## Negative-U criterion and the direct two-electron level

An interstitial hydrogen atom in crystalline silicon is taken in three charge states, $q=+1,0,-1$. Let $E_q(X)$ be the energy of the crystal with the defect in charge state $q$ and with its atoms at the positions $X$. Electrons are exchanged with a reservoir at the Fermi level $E_F$, and both $E_F$ and all levels are measured from the valence-band maximum. The energy that decides stability is

$$G_q(X)=E_q(X)+qE_F .$$

The hydrogen content is the same in all three states, so the energy of the hydrogen reservoir cancels from every comparison. Let $X_q$ be the positions that minimise $E_q(X)$, and write $E_q=E_q(X_q)$ and $G_q=E_q+qE_F$ for the relaxed energies. The most stable state is the one with the lowest $G_q$.

The model uses two vertical levels, both taken at the neutral geometry $X_0$:

$$v(+/0)=E_0(X_0)-E_+(X_0),\qquad v(0/-)=E_-(X_0)-E_0(X_0).$$

Their assumed values are 0.50 eV and 0.80 eV. The model also uses the energies that the two ions release when they relax from $X_0$:

$$R_+=E_+(X_0)-E_+(X_+)\ge 0,\qquad R_-=E_-(X_0)-E_-(X_-)\ge 0.$$

Their assumed values are 0.50 eV and 0.40 eV. The numerical results below therefore belong to this model of the defect.

### A wrong attempt

**This attempt is wrong.** It seeks the sign of $U$, the separation of the second electron level from the first.

**Line 1.** The positive and neutral states are equally stable at $E_F=v(+/0)$, and the neutral and negative states at $E_F=v(0/-)$.

**Line 2.** Hence

$$U=v(0/-)-v(+/0),$$

which gives 0.30 eV, a positive value.

**Line 3.** The neutral state is therefore the most stable one for Fermi levels between 0.50 eV and 0.80 eV. As $E_F$ rises, the charge changes in two steps of one electron each.

### The symptom

Place the Fermi level at the middle of the claimed neutral window, 0.65 eV, and start from the relaxed neutral defect.

- Moving one electron to the reservoir at fixed atomic positions costs $E_F-v(+/0)$, or 0.15 eV. Relaxation of the positive ion then releases 0.50 eV. The net change is -0.35 eV.
- Taking one electron from the reservoir at fixed atomic positions costs $v(0/-)-E_F$, or 0.15 eV. Relaxation of the negative ion then releases 0.40 eV. The net change is -0.25 eV.

Both changes lower the energy. The state declared most stable has two more stable neighbours, which contradicts line 3.

### The faulty line

The fault is in line 1. Equal stability means $G_+=G_0$ or $G_0=G_-$ with each state at its own minimum. Line 1 instead compares the neutral state at its minimum with ions held at $X_0$, which is the minimum of neither ion in this model. Line 2 carries this error into $U$, and line 3 draws the wrong conclusion from it.

### The mended derivation

**Relaxed levels.** Setting $G_+=G_0$ and $G_0=G_-$ gives

$$\varepsilon(+/0)=E_0-E_+=v(+/0)+R_+,$$

$$\varepsilon(0/-)=E_--E_0=v(0/-)-R_- .$$

Relaxation of the positive ion raises the first level, and relaxation of the negative ion lowers the second. The separation is

$$U=\varepsilon(0/-)-\varepsilon(+/0)=E_++E_--2E_0=v(0/-)-v(+/0)-(R_++R_-).$$

Thus $U<0$ exactly when $R_++R_->v(0/-)-v(+/0)$. Because $R_+$ and $R_-$ cannot be negative, the vertical separation is never smaller than $U$. A positive vertical separation therefore leaves the sign of $U$ open.

**The neutral state.** The Fermi level cancels from the sum

$$G_++G_--2G_0=U .$$

If $U<0$, the mean of $G_+$ and $G_-$ lies below $G_0$. At least one of the two ions then has a lower energy than the neutral state, whatever the value of $E_F$. The neutral state is never the most stable one.

**The direct level.** The two ions differ by

$$G_+-G_-=2E_F-(E_--E_+)=2\,[E_F-\varepsilon(+/-)],$$

with

$$\varepsilon(+/-)=\frac{E_--E_+}{2}=\frac{\varepsilon(+/0)+\varepsilon(0/-)}{2}.$$

For $U<0$ the positive state is lowest below $\varepsilon(+/-)$ and the negative state is lowest above it. The charge of the most stable state changes by two electrons at this one Fermi level. There $G_+=G_-$, and the sum rule gives $G_0-G_\pm=-U/2>0$.

**An explicit set of energy surfaces.** Let $x$ be a dimensionless displacement with $x=0$ at $X_0$, and measure energies from $E_0(X_0)$. The surfaces

$$E_0(x)=Kx^2,\qquad K>0,$$

$$E_+(x)=-v(+/0)+R_+[(x+1)^2-1],$$

$$E_-(x)=v(0/-)+R_-[(x-1)^2-1]$$

have the stated vertical levels at $x=0$. The ions have their minima at $x=-1$ and $x=+1$, where their energies are $-v(+/0)-R_+$ and $v(0/-)-R_-$. These minima reproduce the relaxed levels above.

### The size of the error

The relaxed levels are $\varepsilon(+/0)=$ 1.00 eV and $\varepsilon(0/-)=$ 0.40 eV. Their order is the reverse of the vertical order, and $U$ is -0.60 eV. The direct level $\varepsilon(+/-)$ lies at 0.70 eV. With a silicon band gap of 1.12 eV at 300 K (compiled value, Wing 2021), this is 0.42 eV below the conduction-band edge, so the switch falls inside the gap.

Which charge state is the most stable at each Fermi level in the gap? The plot shows the relaxed energies $G_q$ relative to $G_0$, with $v(+/0)=$ 0.50 eV, $v(0/-)=$ 0.80 eV, $R_+=$ 0.50 eV and $R_-=$ 0.40 eV held fixed. The lowest line passes directly from the positive to the negative state at $\varepsilon(+/-)$, where the neutral state still lies 0.30 eV above both.

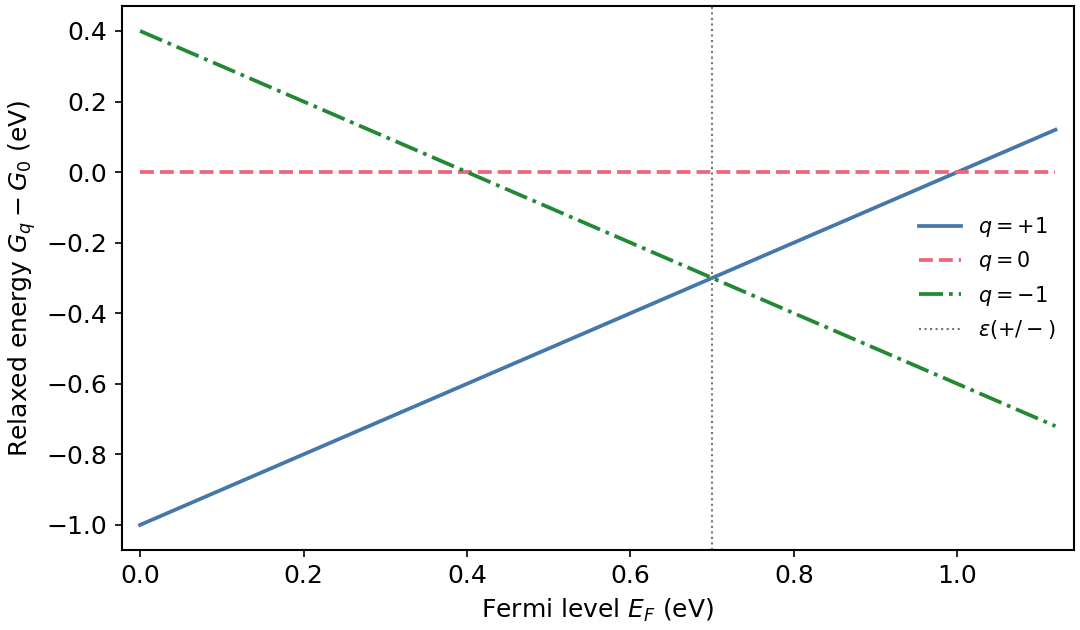

The error in $U$ is $R_++R_-$, or 0.90 eV. It exceeds the vertical separation and so reverses the sign.

The error also appears in the equilibrium population. Assume independent defects, two spin states for the neutral defect, one state for each ion, one minimum per charge state and equal vibrational free energies. Boltzmann weights then give the neutral fraction

$$f_0=\frac{2}{2+e^{-[E_F-\varepsilon(+/0)]/k_BT}+e^{-[\varepsilon(0/-)-E_F]/k_BT}} .$$

At $E_F=\varepsilon(+/-)$ both exponents equal $-U/(2k_BT)$, and the fraction becomes

$$f_0=\frac{1}{1+e^{-U/(2k_BT)}} .$$

The wrong attempt amounts to putting the vertical levels into the first formula at the same Fermi level. The two results at 300 K are compared below.

| Quantity | Vertical levels (wrong) | Relaxed levels |
|---|---:|---:|
| $+/0$ level (eV) | 0.50 | 1.00 |
| $0/-$ level (eV) | 0.80 | 0.40 |
| Separation (eV) | 0.30 | -0.60 |
| Neutral fraction at $E_F=\varepsilon(+/-)$ | 0.989 | 9.12 × 10⁻⁶ |

The vertical levels overstate the neutral fraction by a factor of 1.1 × 10⁵. They predict a mostly neutral population at the Fermi level where the relaxed defect is divided almost equally between its positive and negative states.